Dear Ingrid,

Your Si(100) wafer is to spend one hour at 800 °C in residual O₂ at 10⁻⁶ Pa, which is 1 × 10⁻⁸ mbar. The question is this: **if one condition of that anneal is changed, does the wafer lose more silicon or less, and by what factor?** I take six changes: the pressure, the gas temperature, the oxygen isotope, the oxidant, the wafer temperature, and a burst of gas at the start. For each one I first argue the sign and then calculate the size.

## The rate and the reference run

The premises are these.

- The surface stays free of an oxide film. Every O₂ molecule that reacts leaves as two SiO molecules, and no SiO returns.
- The gas is ideal and in equilibrium with the chamber walls at temperature $T_g$. Its molecules fly from the walls to the wafer without collisions.
- $S$ is the fraction of impinging O₂ molecules that react. It keeps its value unless I say otherwise.
- The surface recedes evenly through a solid of fixed atomic density $N_{\rm Si}$.

Let $n$ be the number density of the gas, $m$ the mass of a molecule and $u$ its velocity component towards the wafer. The number of molecules that strike unit area in unit time is

$$
\Phi=n\int_0^\infty u\,\sqrt{\frac{m}{2\pi kT_g}}\;e^{-mu^2/2kT_g}\,du
=n\sqrt{\frac{kT_g}{2\pi m}}=\frac{p}{\sqrt{2\pi m kT_g}},
$$

where the last step uses $p=nkT_g$. The reaction

$$
\mathrm{O_2+2\,Si\rightarrow 2\,SiO}
$$

removes two silicon atoms per reacted molecule. The surface therefore loses $2S\Phi$ atoms per unit area and time, and division by $N_{\rm Si}$ gives the speed of recession:

$$
v=\frac{2Sp}{N_{\rm Si}\sqrt{2\pi m kT_g}} .
$$

For the reference run I use the O₂ mass of 32 amu and three assumed model parameters: a gas temperature of 300 K, a reaction probability $S=$ 0.1, and an atomic density of 5 × 10²² cm⁻³. The flux is then 2.69 × 10¹² cm⁻² s⁻¹ and the speed is 1.08 × 10⁻⁴ nm/s. In one hour the model wafer loses 0.387 nm. This depth scales with the assumed $S$, whereas the ratios for the first four changes below do not contain $S$ at all.

The logarithm of $v$ gives the response to small changes:

$$
\frac{dv}{v}=\frac{dS}{S}+\frac{dp}{p}-\frac12\frac{dm}{m}-\frac12\frac{dT_g}{T_g}-\frac{dN_{\rm Si}}{N_{\rm Si}} .
$$

The wafer temperature $T_s$ does not appear. It can act on $v$ through $S$, and I return to that under the fifth change.

## 1. The O₂ pressure is tripled

**Reasoning.** At fixed gas temperature, three times the pressure means three times as many molecules per volume, with the same distribution of speeds. Three times as many strike the wafer. The same fraction reacts, and each reacted molecule still takes two silicon atoms away. The loss must rise, in proportion to the pressure.

**Calculation.** With $3p$ in place of $p$ the hour's loss becomes 1.16 nm, against 0.387 nm in the reference run. The prediction needs the first premise at the higher pressure too: the surface must still be free of an oxide film.

## 2. The gas is warmed from 300 K to 400 K

**Reasoning.** Here the sign depends on what you hold fixed. Warmer molecules are faster, which favours more impacts. If you regulate the *pressure*, however, the density falls as $1/T_g$, while the mean speed grows as $\sqrt{T_g}$. The loss of density wins, and the wafer loses less silicon. If you hold the *number density* fixed instead, the speed alone changes, and the wafer loses more.

**Calculation.** At fixed pressure,

$$
\frac{v'}{v}=\sqrt{\frac{T_g}{T_g'}} ,
$$

which is 0.866. The hour's loss falls to 0.335 nm. At fixed density the pressure rises by the factor $T_g'/T_g$, so that

$$
\frac{v'}{v}=\frac{T_g'}{T_g}\sqrt{\frac{T_g}{T_g'}}=\sqrt{\frac{T_g'}{T_g}} ,
$$

which is 1.15. The loss rises to 0.447 nm.

The same square root shows what happens if the wafer temperature is put into the rate formula by mistake. The molecules arrive with the speeds they had at the walls, so $T_g$ belongs there. Using $T_s$ at the given pressure would multiply the predicted loss by 0.529.

## 3. ¹⁶O₂ is replaced by ¹⁸O₂

**Reasoning.** At equal pressure and gas temperature the two gases have equal number densities. The heavier molecules are slower, so fewer of them arrive. Each still brings two oxygen atoms and removes two silicon atoms. With $S$ unchanged, the loss must fall. The mass of the departing SiO plays no part, because the rate is set by arrivals.

**Calculation.** The mass rises from 32 amu to 36 amu, and

$$
\frac{v'}{v}=\sqrt{\frac{m}{m'}} ,
$$

which is 0.943. The loss falls by 5.72 %, to 0.365 nm in the hour.

## 4. O₂ is replaced by water vapour at the same pressure

**Reasoning.** I now take as a premise that each reacted water molecule leaves as one SiO and one H₂:

$$
\mathrm{H_2O+Si\rightarrow SiO+H_2}.
$$

I also give water the same $S$ as O₂. Two effects then compete. A water molecule is lighter, so more of them arrive. But each removes one silicon atom instead of two. To make up for the factor of two in atoms, the arrival rate would have to double, and that takes a molecule with a quarter of the O₂ mass. Water is heavier than a quarter of O₂, so the loss must fall.

**Calculation.** With the mass $m_w$ of 18 amu,

$$
\frac{v'}{v}=\frac12\sqrt{\frac{m}{m_w}} ,
$$

which is 0.667. The hour's loss is 0.258 nm. Water would etch as fast as O₂ at equal pressure if its reaction probability were larger than that of O₂ by the factor 1.50.

## 5. The wafer is made hotter by 50 K

This change needs two steps, because a hotter wafer can act on the departure of SiO and on the reaction probability.

### Faster departure, fixed reaction probability

**Reasoning.** Departure of SiO is thermally activated, which suggests that a hotter wafer etches faster. In the steady state it does not. The surface can release oxygen no faster than the gas supplies it. If each adsorbed oxygen atom leaves sooner, fewer of them are waiting on the surface, and the product of their number and their departure rate stays the same. What remains is an effect of the start. A clean surface must first build up its stock of oxygen, and this takes less time on the hotter wafer. The hour's loss should rise slightly above its previous value, by a one-time amount.

**Calculation.** Let $\theta$ be the number of adsorbed oxygen atoms per area, each of which leaves as SiO at the rate $\kappa$. With $J=2S\Phi$ and a clean start,

$$
\frac{d\theta}{dt}=J-\kappa\theta,\qquad
\theta(t)=\frac{J}{\kappa}\left(1-e^{-\kappa t}\right).
$$

The number of silicon atoms that have left by time $t$ is

$$
\int_0^t\kappa\theta\,dt'=J\left[t-\frac{1-e^{-\kappa t}}{\kappa}\right].
$$

After the start-up the slope is $J$, whatever the value of $\kappa$. This is the rate $v N_{\rm Si}$ found above.

For the size I take $\kappa=\nu e^{-E/kT_s}$ with an assumed prefactor $\nu$ of 10¹³ s⁻¹ and an assumed energy $E$ of 3 eV. Heating by 50 K multiplies $\kappa$ by 4.24 and shortens the mean waiting time $1/\kappa$ from 12.3 s to 2.89 s. The steady stock of oxygen falls from 6.60 × 10¹² cm⁻² to 1.56 × 10¹² cm⁻². The hour's loss, start-up included, rises by 0.261 %.

### A reaction probability that depends on wafer temperature

**Reasoning.** Suppose that an arriving O₂ molecule is first trapped, with a probability $\alpha$ that does not depend on $T_s$. The trapped molecule then either reacts, at the rate $k_r$, or returns to the gas, at the rate $k_d$. Heating speeds up both. The process with the higher activation energy gains more. If return has the higher energy, more molecules escape before they react, and a *hotter* wafer loses *less* silicon. If reaction has the higher energy, the sign is reversed.

**Calculation.** A trapped molecule survives to time $t$ with probability $e^{-(k_r+k_d)t}$, hence

$$
S=\alpha\int_0^\infty k_r e^{-(k_r+k_d)t}\,dt=\frac{\alpha}{1+r},\qquad r=\frac{k_d}{k_r}.
$$

Let both rates follow Arrhenius laws with constant prefactors, and let $\Delta=E_d-E_r$ be the activation energy of return minus that of reaction. Then $r\propto e^{-\Delta/kT_s}$, and

$$
\frac{d\ln S}{dT_s}=-\left(1-\frac{S}{\alpha}\right)\frac{\Delta}{kT_s^2}.
$$

The bracket lies between 0 and 1, so the sign of the response is opposite to that of $\Delta$, as argued. For a finite step from $T_s$ to $T_s'$,

$$
\frac{v'}{v}=\frac{1+r}{1+r'},\qquad
r'=r\exp\left[\frac{\Delta}{k}\left(\frac1{T_s}-\frac1{T_s'}\right)\right].
$$

I assume $\alpha=$ 0.5 and $\Delta=$ 0.2 eV. The reference value of $S$ then requires $r=\alpha/S-1$, which is 4. Heating by 50 K raises it to 4.40, and the steady rate is multiplied by 0.925. This is a fall of 7.48 %. The derivative, multiplied by the full step, would have given a fall of 8.06 %.

## 6. The run starts with a burst of O₂

**Reasoning.** Suppose that the pressure starts at ten times its reference value and the excess then decays exponentially. Since $v$ is proportional to $p$ at each instant, the depth depends on the time integral of the pressure and not on its final reading. The loss must rise. An exponential excess that runs to its end delivers the same dose as its initial height held for one decay time. That dose sets an upper bound on the extra loss within the hour.

**Calculation.** I take $p(t)=p\,(1+9e^{-t/\tau})$ with an assumed decay time $\tau$ of 600 s, and let the SiO leave without delay. The depth after time $t$ is

$$
d=v\int_0^t\left(1+9e^{-t'/\tau}\right)dt'
=v\left[t+9\tau\left(1-e^{-t/\tau}\right)\right].
$$

After one hour this is 0.967 nm, or 2.50 times the reference loss. The pressure at the end of the hour exceeds its reference value by 2.23 %. A reading taken then would not reveal the dose that did the etching.

## The predictions side by side

| Change | Held fixed | Sign | Factor on the loss |
|---|---|---|---|
| O₂ pressure tripled | $T_g$, $S$ | + | 3 |
| Gas warmed to 400 K | $p$, $S$ | − | 0.866 |
| Gas warmed to 400 K | $n$, $S$ | + | 1.15 |
| ¹⁸O₂ for ¹⁶O₂ | $p$, $T_g$, $S$ | − | 0.943 |
| H₂O for O₂ | $p$, $T_g$, $S$ | − | 0.667 |
| Wafer hotter by 50 K, steady rate | $p$, $T_g$, $S$ | none | 1 |
| Wafer hotter by 50 K, steady rate | $p$, $T_g$, $\alpha$, $\Delta>0$ | − | 0.925 |
| Burst at the start | $T_g$, $S$ | + | 2.50 |

The two rows for the hotter wafer suggest a measurement. At fixed $p$ and $T_g$, the ratio $\rho=v'/v$ of the steady rates at two wafer temperatures equals the ratio of the reaction probabilities, because everything else cancels. If $S$ and $\alpha$ are known at the lower temperature, the finite-step formula can be solved for the energy difference:

$$
\Delta=\frac{k\,\ln\!\left[\dfrac{(1+r)/\rho-1}{r}\right]}{1/T_s-1/T_s'},\qquad r=\frac{\alpha}{S}-1 .
$$

A ratio below 1 gives a positive $\Delta$: the trapped molecule then has the higher barrier for return to the gas. A ratio above 1 gives a negative $\Delta$, and the higher barrier is the one for reaction.

The plot below shows $\rho$ against $\Delta$ for heating by 50 K from 800 °C, with $\alpha=$ 0.5 and three values of $S$ at the lower temperature. All the curves cross $\rho=1$ at $\Delta=0$. The closer $S$ lies to $\alpha$, the flatter the curve, and the less a measured ratio tells you about $\Delta$.

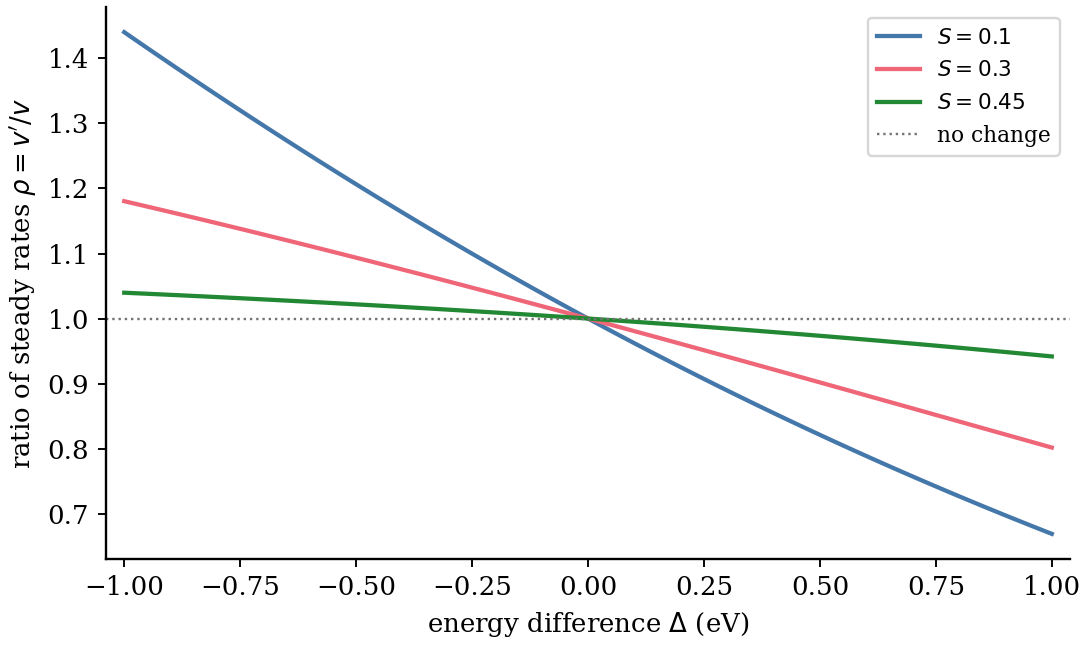

